Dear colleague,

Copper ions that fall vertically into a trench do not strike its vertical walls, but they can still coat them. An ion that lands on the copper seed at the bottom ejects atoms, and part of these fly to the walls and stay there. If $J$ is the ion flux, $Y$ the number of atoms ejected per ion and $w$ the trench width, the wall at height $y$ above the bottom receives

$$\Gamma(y)=\frac{JY}{2}\left[1-\frac{y}{\sqrt{y^2+w^2}}\right],$$

and the mean over a wall of height $h=Aw$ is

$$\bar\Gamma=\frac{JY}{2}\,\frac{1+A-\sqrt{1+A^2}}{A}.$$

Below I obtain the same content from a model in which an ejected atom has three kinds of destination: the lower part of a wall, the upper part of a wall, or the open mouth. With the bottom as source, that makes four bins. I then derive the general law by a separate route and compare the two.

## Premises and conventions

The trench is rectangular and infinitely long. The coordinate $x$ runs across the bottom from the left wall at $x=0$ to the right wall at $x=w$, $y$ runs upward from the bottom, and $z$ runs along the trench. The flux $J$ counts ions per unit horizontal area and time. Fluxes to the wall count atoms per unit wall area and time.

The premises are these:

1. The ions arrive vertically and uniformly over the bottom, and each is incorporated where it lands.
2. Each ion ejects $Y$ atoms on average. They leave by the cosine law: the probability per unit solid angle is $\cos\theta/\pi$, with $\theta$ measured from the upward normal.
3. Ejected atoms fly in straight lines. Those that leave through the mouth do not return.
4. An ejected atom sticks where it first hits a wall, and its impact ejects nothing.
5. The films are thin enough for the trench shape to be held fixed, and the bottom remains covered with copper.

For the numbers I take a trench with $A=$ 3 and an assumed yield $Y=$ 0.8 for copper ions on copper. The numerical results therefore belong to this model trench.

Two consequences follow at once. A straight path that leaves a flat bottom upward does not meet that bottom again, so every ejected atom is lost to the bottom. The net growth rate there, in atoms per area and time, is $J(1-Y)$.

## The cosine law in the cross-section

The trench looks the same at every $z$, so what decides an atom's destination is its path projected onto the $xy$ plane. We need the distribution of the projected angle $\psi$, measured from the vertical.

Let $(u_x,u_y,u_z)$ be the unit vector of the flight direction. Its vertical component is $u_y=\cos\theta$, and the solid angle element is $d\Omega=du_x\,du_z/u_y$. The cosine law thus becomes

$$\frac{\cos\theta}{\pi}\,d\Omega=\frac{du_x\,du_z}{\pi},$$

a uniform distribution over the unit disk. At fixed $u_z$ the projected vector has length $\sqrt{1-u_z^2}$, so $u_x=\sqrt{1-u_z^2}\,\sin\psi$. Integration over $u_z$ gives

$$P(\psi)\,d\psi=\frac{\cos\psi\,d\psi}{\pi}\int_{-1}^{1}\sqrt{1-u_z^2}\,du_z=\frac{1}{2}\cos\psi\,d\psi .$$

Since $\cos\psi\,d\psi=d(\sin\psi)$, the quantity $\sin\psi$ is uniformly distributed between $-1$ and $1$. The rest of the model is counting with this uniform variable.

## How many atoms land below a given height

Take an atom ejected at distance $x$ from the left wall. It hits that wall below height $y$ if its projected path leans to the left by more than the angle whose tangent is $x/y$. The sine of this angle is $x/\sqrt{x^2+y^2}$. The probability is therefore

$$\frac{1}{2}\left[1-\frac{x}{\sqrt{x^2+y^2}}\right].$$

Ejection is uniform over the bottom, so we average over $x$ from 0 to $w$. With $\eta=y/w$, the probability that an ejected atom lands on the left wall below $y$ is

$$q(\eta)=\frac{1}{2w}\int_0^w\left[1-\frac{x}{\sqrt{x^2+y^2}}\right]dx=\frac{1}{2}\left[1+\eta-\sqrt{1+\eta^2}\right].$$

The right wall has the same $q$ by mirror symmetry.

## The four-bin model

One bin per wall yields a single average and cannot show how the film varies with height. Two bins per wall are the fewest that can. I place the cut at $y=3w/4$, because there the square root is rational: $\sqrt{1+9/16}=5/4$, and hence

$$q(3/4)=\frac{1}{2}\left[1+\frac{3}{4}-\frac{5}{4}\right]=\frac{1}{4}.$$

One quarter of all ejected atoms lands on the lower part of each wall. For any trench with $A\ge 3/4$, half of the ejected copper ends up on the walls within three quarters of a width from the bottom.

The upper part of each wall takes what lands below $h$ but not below the cut, $q(A)-1/4$. The mouth takes the remainder,

$$1-2q(A)=\sqrt{1+A^2}-A.$$

For $A=3$ the closed forms and their values are:

| Destination | Probability per ejected atom | Value |
|---|---|---|
| Lower parts, both walls | $1/2$ | 0.500 |
| Upper parts, both walls | $7/2-\sqrt{10}$ | 0.338 |
| Mouth | $\sqrt{10}-3$ | 0.162 |

The model is now solved. Per unit trench length, $JwY$ atoms are ejected each second. Multiplying by the probability for one part of one wall and dividing by the height of that part gives its mean flux:

$$\Gamma_{\rm low}=\frac{JYw\,(1/4)}{3w/4}=\frac{JY}{3},\qquad \Gamma_{\rm up}=JY\,\frac{q(A)-1/4}{A-3/4}.$$

With the assumed yield, the lower part receives 0.267 $J$ and the upper part 0.0600 $J$. The lower part thus grows faster by a factor of 4.44.

The copper budget closes as well. Of the ions that enter the trench, a share $1-Y$ is matched by net growth of the bottom, a share $2Yq(A)$ by growth of the two walls, and a share $Y[\sqrt{1+A^2}-A]$ by atoms leaving through the mouth. In the present case these shares are 0.200, 0.670 and 0.130, and their sum is 1. The walls gain more copper than the bottom does, although no ion strikes them.

## The general law by a separate route

Now stand at a point of the left wall, at height $y$, and add up what arrives from each element of the bottom. An element of area $dx\,dz$ lies at distance $R=\sqrt{x^2+y^2+z^2}$. The cosine of the emission angle is $y/R$, and the cosine of the arrival angle, measured from the wall normal, is $x/R$. The flux that the element sends to the point is

$$d\Gamma=JY\,\frac{1}{\pi}\,\frac{y}{R}\,\frac{x}{R}\,\frac{dx\,dz}{R^2}=\frac{JY}{\pi}\,\frac{xy}{R^4}\,dx\,dz .$$

The integral along the trench uses

$$\int_{-\infty}^{\infty}\frac{dz}{(r^2+z^2)^2}=\frac{\pi}{2r^3},\qquad r^2=x^2+y^2,$$

and leaves an integral across the bottom:

$$\Gamma(y)=\frac{JY}{2}\int_0^w\frac{xy\,dx}{(x^2+y^2)^{3/2}}=\frac{JY}{2}\left[1-\frac{y}{\sqrt{y^2+w^2}}\right].$$

This is the local law stated at the start. Its mean over the wall follows from $\int_0^h y\,dy/\sqrt{y^2+w^2}=\sqrt{h^2+w^2}-w$:

$$\bar\Gamma=\frac{JY}{2}\,\frac{h+w-\sqrt{h^2+w^2}}{h}=JY\,\frac{q(A)}{A}.$$

For the model trench this gives $\bar\Gamma=$ 0.112 $J$.

## Where the model and the general law agree

The bridge between the two is the derivative of the counting function,

$$JY\,\frac{dq}{d\eta}=\frac{JY}{2}\left[1-\frac{\eta}{\sqrt{1+\eta^2}}\right]=\Gamma(y).$$

The flux to any strip of wall between $\eta_1$ and $\eta_2$ is therefore $JY[q(\eta_2)-q(\eta_1)]/(\eta_2-\eta_1)$, both in the model and as the average of the general law. The two bins reproduce their averages without discretisation error, wherever the cut is placed. Weighted by their heights, they also return the mean over the whole wall.

What two bins leave out is the variation inside each bin. The local law takes these values at the ends of the bins:

| Height | Local flux | Value in units of $J$ |
|---|---|---|
| $y=0$ | $JY/2$ | 0.400 |
| $y=3w/4$ | $JY/5$ | 0.160 |
| $y=3w$ | $(JY/2)(1-3/\sqrt{10})$ | 0.0205 |

The law decreases steadily with height, since its derivative is $-(JY/2)\,w^2/(y^2+w^2)^{3/2}$. Each bin average must then lie between the values at the ends of its bin, and the local flux equals the average at one height inside. In the lower bin the condition is $1-\eta/\sqrt{1+\eta^2}=2/3$, with the solution $\eta=1/(2\sqrt2)$, or $y=$ 0.354 $w$. In the upper bin the matching height is $y=$ 1.61 $w$.

How far does the local flux depart from the two bin averages? The plot shows both against height for $A=$ 3 and $Y=$ 0.8. The local law crosses each average once, and the gap between them is widest at the bottom corner.

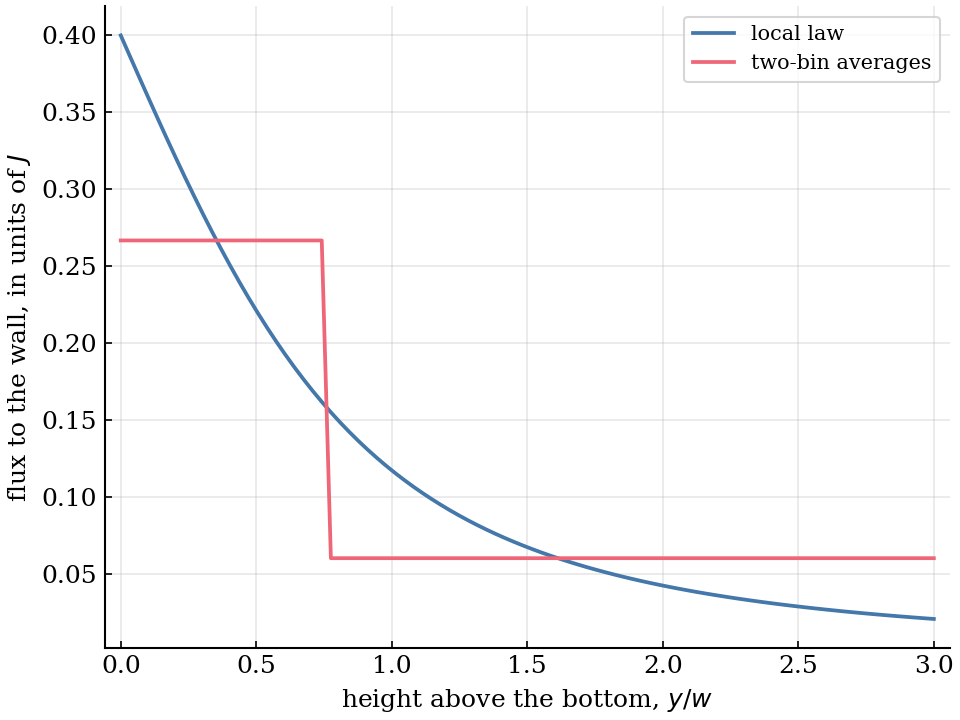

The same argument bounds the difference when you use more bins. The slope has its largest magnitude, $JY/(2w)$, at the bottom corner. With $N$ equal bins of height $h/N$, the difference between a bin average and the local flux in that bin is at most $(JY/2)(A/N)$. It vanishes as $N$ grows, and the staircase becomes the general law.

## Thicknesses in a trench of stated size

Let the trench be 200 nm wide and 600 nm deep. Let the ion dose be such that the ions alone, without any sputtering, would build a flat film of thickness $d_0=$ 20 nm. If all films have the same number of atoms per volume, each thickness is $d_0$ times the local growth rate divided by $J$. The atomic density then cancels.

| Place | Formula | Thickness (nm) |
|---|---|---|
| Bottom | $d_0(1-Y)$ | 4 |
| Wall, at the bottom corner | $d_0Y/2$ | 8 |
| Wall, mean of lower part | $d_0Y/3$ | 5.33 |
| Wall, mean of upper part | $d_0\Gamma_{\rm up}/J$ | 1.20 |
| Wall, mean over full height | $d_0Yq(A)/A$ | 2.23 |
| Wall, at the top | $d_0\Gamma(h)/J$ | 0.411 |

At their thickest, the two wall films together take up less than a tenth of the trench width.

On average, the film on the lower part of the wall is thicker than the one added at the bottom, and the film on the upper part is thinner. The local law tells you where wall and bottom grow equally fast. Setting $\Gamma(y)=J(1-Y)$ gives

$$\frac{y}{\sqrt{y^2+w^2}}=3-\frac{2}{Y}\equiv s,\qquad y=\frac{w\,s}{\sqrt{1-s^2}}.$$

For $Y<1$ such a height exists on a sufficiently tall wall if $Y\ge 2/3$. With a smaller yield the bottom outgrows the wall everywhere. In the model trench the height is 115 nm, which lies within the lower bin.

## What happens in a deeper trench

The function $q(\eta)$ contains no depth. In a deeper trench with the same $w$, $J$ and $Y$, the flux to the wall at a given height above the bottom is therefore the same; the extra wall at the top catches atoms that would otherwise have left through the mouth. Doubling the depth from $A=3$ to $A=6$ lowers the escaping share of ejected atoms from 0.162 to 0.0828. The mean wall flux falls from 0.112 $J$ to 0.0611 $J$, because slightly more copper is spread over twice the height.

The limits follow from the closed form. For a shallow trench, $A\to0$, the mean flux tends to $JY/2$, its value at the corner. For a deep one, $q(A)\to1/2$: each wall catches half of the ejected atoms, and the mean flux approaches $(JY/2)/A$.

## Two ratios to read from a cross-section

The four-bin model suggests a simple way to evaluate a section of your trench. Measure the thickness $t_b$ added to the seed at the bottom, the mean wall thickness $t_{\rm low}$ below $y=3w/4$, and the mean $t_{\rm up}$ above it.

The first ratio is free of both dose and yield:

$$\frac{t_{\rm low}}{t_{\rm up}}=\frac{A-3/4}{3\,[q(A)-1/4]}.$$

For $A=3$ it is 4.44. If your ratio differs from this by more than the reading error, at least one of the premises, or the assumption of equal atomic density in all films, does not hold in your trench.

The second ratio yields $Y$. For $Y<1$ and $A\ge3/4$,

$$\rho=\frac{t_{\rm low}}{t_b}=\frac{Y}{3(1-Y)}\quad\Longrightarrow\quad Y=\frac{3\rho}{1+3\rho}.$$

The depth has dropped out, because the lower bin receives its quarter of the ejected atoms whatever stands above it. The thicknesses in the table give $\rho=$ 1.33, and the formula returns $Y=$ 0.800, the yield put in at the start.